\section*{Platinum at mid-wafer: growth under kick-out}

A dislocation-free silicon wafer of thickness $d=$ 150 $\mu$m takes up platinum through both surfaces at 800 $^\circ$C. After 3600 s the substitutional platinum concentration at mid-plane is 0.015 of its equilibrium value. The question is what it will be after 14400 s at the same temperature.

The readings on this page are synthetic. They are rounded values of the kick-out solution derived below, so the numerical results belong to this model wafer and are not measured properties of platinum in silicon.

\subsection*{Notation and premises}

The coordinate $y$ runs from the mid-plane, with the surfaces at $y=\pm d/2$. The concentrations are $C_i$ for interstitial platinum, $C_s$ for substitutional platinum and $C_I$ for silicon self-interstitials. The superscript eq marks equilibrium values at the anneal temperature. The scaled quantities are
\begin{equation}
c=\frac{C_s}{C_s^{\rm eq}},\qquad
u=\frac{C_I}{C_I^{\rm eq}},\qquad
\varepsilon^2=\frac{C_I^{\rm eq}}{C_s^{\rm eq}},\qquad
D_*=\frac{D_I C_I^{\rm eq}}{C_s^{\rm eq}},
\label{scaled}
\end{equation}
where $D_I$ is the self-interstitial diffusivity. The model wafer has an assumed $\varepsilon=$ 0.001.

The premises are:
\begin{itemize}
\item Platinum changes site by kick-out alone, $\mathrm{Pt}_i\rightleftharpoons\mathrm{Pt}_s+\mathrm{I}$, and this reaction stays in local equilibrium.
\item Interstitial platinum is supplied so fast that $C_i=C_i^{\rm eq}$ throughout the wafer.
\item Self-interstitials disappear at the surfaces alone, where $C_I=C_I^{\rm eq}$.
\item The temperature is constant, and before the anneal the wafer contains no platinum and has $C_I=C_I^{\rm eq}$ throughout.
\end{itemize}

\subsection*{Wrong attempt: an error-function fit}

\textbf{This attempt is wrong. Its forecast must not be used.}

Platinum enters from both surfaces, so the attempt writes Fick's second law with one fitted constant $D_{\rm fit}$:
\begin{equation}
\frac{\partial c}{\partial t}=D_{\rm fit}\frac{\partial^2 c}{\partial y^2},
\qquad c(\pm d/2,t)=1,\qquad c(y,0)=0.
\label{fick}
\end{equation}
The method of images gives the mid-plane value of this problem as
\begin{equation}
c(0,t)=2\sum_{n=0}^{\infty}(-1)^n\,
\mathrm{erfc}\big[(2n+1)z\big],
\qquad z=\frac{d}{4\sqrt{D_{\rm fit}t}}.
\label{images}
\end{equation}
Setting this equal to 0.015 at 3600 s gives $z=$ 1.89 and $D_{\rm fit}=$ 0.109 $\mu$m$^2$/s. At 14400 s the same $D_{\rm fit}$ gives $z=$ 0.945, and the attempt forecasts
\begin{equation}
c(0,t_2)=\mbox{0.362}\qquad\mbox{(wrong)}.
\end{equation}

\subsection*{The symptom}

One reading fixes one parameter, so the agreement at the mid-plane tests nothing. A second reading does. Halfway between mid-plane and surface, at $y=d/4$, the fitted profile after 3600 s has the value
\begin{equation}
\sum_{n=0}^{\infty}(-1)^n\left\{
\mathrm{erfc}\left[\left(2n+\tfrac12\right)z\right]+
\mathrm{erfc}\left[\left(2n+\tfrac32\right)z\right]\right\}
=\mbox{0.181}.
\end{equation}
The synthetic reading there is 0.0188. The fit is too high by a factor of 9.64: it falls steeply towards the middle, while the readings are nearly level.

A later anneal gives the fit away as well. The synthetic mid-plane reading after 14400 s is 0.030. Fitting each time separately gives the third column below. The last column contains $D_*$ from the mended formula (\ref{result}).

\begin{center}
\begin{tabular}{cccc}
\hline
Time (s) & $c(0,t)$ & $D_{\rm fit}$ ($\mu$m$^2$/s) & $D_*$ (nm$^2$/s)\\
\hline
3600 & 0.015 & 0.109 & 112\\
14400 & 0.030 & 0.0330 & 112\\
\hline
\end{tabular}
\end{center}

The supposed constant $D_{\rm fit}$ falls by a factor of 3.31 at fixed temperature. It is therefore not a constant of the wafer.

\subsection*{The faulty line}

The fault is equation (\ref{fick}). To see what belongs in its place, start from the reaction. Local equilibrium with $C_i=C_i^{\rm eq}$ gives the mass-action law
\begin{equation}
C_sC_I=C_s^{\rm eq}C_I^{\rm eq},
\qquad\mbox{or}\qquad cu=1.
\label{mass}
\end{equation}
Each platinum atom that becomes substitutional releases one self-interstitial, so the self-interstitial balance is
\begin{equation}
\frac{\partial C_I}{\partial t}
=D_I\frac{\partial^2C_I}{\partial y^2}
+\frac{\partial C_s}{\partial t}.
\label{balance}
\end{equation}
Dividing by $C_s^{\rm eq}$ and inserting $u=1/c$ gives
\begin{equation}
\left(1+\frac{\varepsilon^2}{c^2}\right)
\frac{\partial c}{\partial t}
=\frac{\partial}{\partial y}
\left(\frac{D_*}{c^2}\frac{\partial c}{\partial y}\right).
\label{full}
\end{equation}
The term $\varepsilon^2/c^2=C_I/C_s$ describes self-interstitials stored in the wafer. When $c\gg\varepsilon$ it is small against 1, and (\ref{full}) reduces to
\begin{equation}
\frac{\partial c}{\partial t}
=\frac{\partial}{\partial y}
\left(D_{\rm eff}\frac{\partial c}{\partial y}\right),
\qquad D_{\rm eff}=\frac{D_*}{c^2}.
\label{reduced}
\end{equation}
After 3600 s, $D_{\rm eff}$ at mid-plane exceeds its surface value by the factor $1/c^2=$ 4440. Equation (\ref{fick}) replaces this whole range by one number. The large diffusivity in the middle levels the profile there, which is what the reading at $y=d/4$ shows.

\subsection*{The mended derivation}

\paragraph{Separation.} While the mid-plane value is far below 1, the surface value $c=1$ is far above it. Replace the surface condition by $c\to\infty$, that is $u\to0$, and try
\begin{equation}
c(y,t)=g(t)\,f(y),\qquad f(0)=1,\qquad g(0)=0.
\end{equation}
Then $g(t)$ is the mid-plane value. With $v=1/f$, equation (\ref{reduced}) becomes
\begin{equation}
g\frac{dg}{dt}=D_*\lambda,
\qquad
\frac{d^2v}{dy^2}=-\frac{\lambda}{v},
\label{separated}
\end{equation}
where $\lambda$ is the separation constant. The first equation integrates to
\begin{equation}
g^2=2\lambda D_*t.
\label{growth}
\end{equation}

\paragraph{The constant.} Symmetry requires $dv/dy=0$ at $y=0$, where $v=1$. Multiplying the second equation in (\ref{separated}) by $dv/dy$ and integrating from the mid-plane gives
\begin{equation}
\frac12\left(\frac{dv}{dy}\right)^2=\lambda\ln\frac1v.
\end{equation}
For $y>0$ the function $v$ falls from 1 to 0 over the half-thickness. With the substitution $v=e^{-s^2}$,
\begin{equation}
\frac d2=\int_0^1\frac{dv}{\sqrt{2\lambda\ln(1/v)}}
=\frac{2}{\sqrt{2\lambda}}\int_0^\infty e^{-s^2}\,ds
=\sqrt{\frac{\pi}{2\lambda}}.
\label{thickness}
\end{equation}
Hence $\lambda=2\pi/d^2$, and (\ref{growth}) gives the mid-plane law
\begin{equation}
\boxed{\;
\frac{C_m}{C_s^{\rm eq}}=g(t)
=\frac2d\sqrt{\pi D_*t}
=\frac2d\sqrt{\frac{\pi D_IC_I^{\rm eq}t}{C_s^{\rm eq}}}
\;}
\label{result}
\end{equation}
with $C_m=C_s(0,t)$.

\paragraph{The profile.} Stopping the integral in (\ref{thickness}) at an intermediate depth gives $\mathrm{erf}(s)=2|y|/d$, so that
\begin{equation}
c(y,t)=g(t)\exp\left\{
\left[\mathrm{erf}^{-1}\left(\frac{2|y|}{d}\right)\right]^2
\right\}.
\label{profile}
\end{equation}
An inverse error function appears in the exponent; the profile itself is not an error function. At $y=d/4$ the ratio to the mid-plane value is 1.26. After 3600 s this gives $c=$ 0.0188, which rounds to the synthetic reading.

\subsection*{Range of validity}

The law requires
\begin{equation}
\sqrt{C_I^{\rm eq}C_s^{\rm eq}}\ll C_m\ll C_s^{\rm eq},
\qquad\mbox{or}\qquad \varepsilon\ll g\ll1.
\label{range}
\end{equation}

\paragraph{Lower limit.} The storage term in (\ref{full}) must be small. It is largest at mid-plane, where $c$ is smallest, and there it equals $\varepsilon^2/g^2$. After 3600 s its value is 0.0044. The condition $C_m\gg C_I^{\rm eq}$ would not suffice, because $C_I$ itself rises to $C_I^{\rm eq}/c$.

The start-up leads to the same limit. Before any self-interstitial has escaped, each substitutional platinum atom is matched by one extra self-interstitial, so $c=\varepsilon^2(u-1)$. With $cu=1$ this gives $c^2+\varepsilon^2c=\varepsilon^2$, and hence a starting value below $\varepsilon$.

\paragraph{Upper limit.} The comparison principle for (\ref{reduced}) states that a positive solution which is at least as large as another at the start and at both surfaces remains at least as large inside. Two product solutions therefore enclose the solution with surface value 1 and a uniform starting value between 0 and $\varepsilon$.

The upper one is (\ref{profile}) with its clock advanced until its initial mid-plane value is $\varepsilon$. Its squared mid-plane value is $g^2+\varepsilon^2$. The lower one belongs to a thicker wafer, $d/\theta$ with $\theta<1$, and is cut off at $y=\pm d/2$. Its mid-plane value is $\theta g$. Choose $\theta$ so that its value at the cut reaches 1 at the time of interest:
\begin{equation}
\theta=\mathrm{erf}(s_b),\qquad
e^{-s_b^2}=g\,\mathrm{erf}(s_b).
\end{equation}
At earlier times the value at the cut is below 1. The comparison principle then gives
\begin{equation}
\theta g\le c(0,t)\le\sqrt{g^2+\varepsilon^2}.
\label{bounds}
\end{equation}
As $g\to0$, $s_b\to\infty$ and $\theta\to1$. After 14400 s in the model wafer, the lower bound lies 0.80 percent below $g$ and the upper bound 0.056 percent above it. These bounds apply to the reduced equation (\ref{reduced}).

\subsection*{Size of the error}

Solving (\ref{result}) for $D_*$ with the first reading gives
\begin{equation}
D_*=\frac{d^2g(t_1)^2}{4\pi t_1}
=\mbox{112}\ \mathrm{nm^2/s}.
\end{equation}
With the assumed $\varepsilon$, this corresponds to $D_I=D_*/\varepsilon^2=$ 112 $\mu$m$^2$/s in the model. The forecast itself needs neither value separately, since (\ref{result}) gives
\begin{equation}
g(t_2)=g(t_1)\sqrt{\frac{t_2}{t_1}}=\mbox{0.0300}.
\end{equation}

The error-function fit forecast 0.362, which is too high by a factor of 12.1. Four times the anneal time doubles the mid-plane concentration; the fit multiplies it by 24.2.

The error also affects the choice of anneal time. For a target of 0.030 at mid-plane, the fit from the first reading prescribes 4350 s, while the kick-out law prescribes 14400 s. Stopping at the fitted time would leave the mid-plane at 0.0165, below the target.

The two curves of mid-plane concentration against anneal time cross at the first reading, after 3600 s, and the wrong fit then climbs far above the kick-out law. Both are drawn for $d=$ 150 $\mu$m at 800 $^\circ$C, with $D_{\rm fit}$ and $D_*$ held at their values from that reading. The vertical lines mark where each curve reaches the target of 0.030: 4350 s for the fit and 14400 s for the kick-out law, which also passes through the second reading.

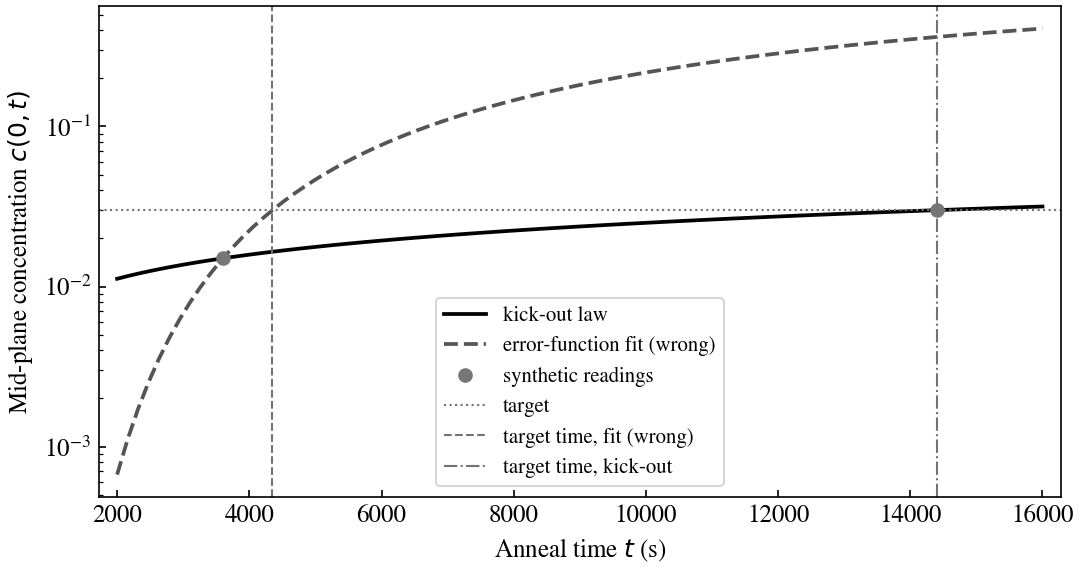

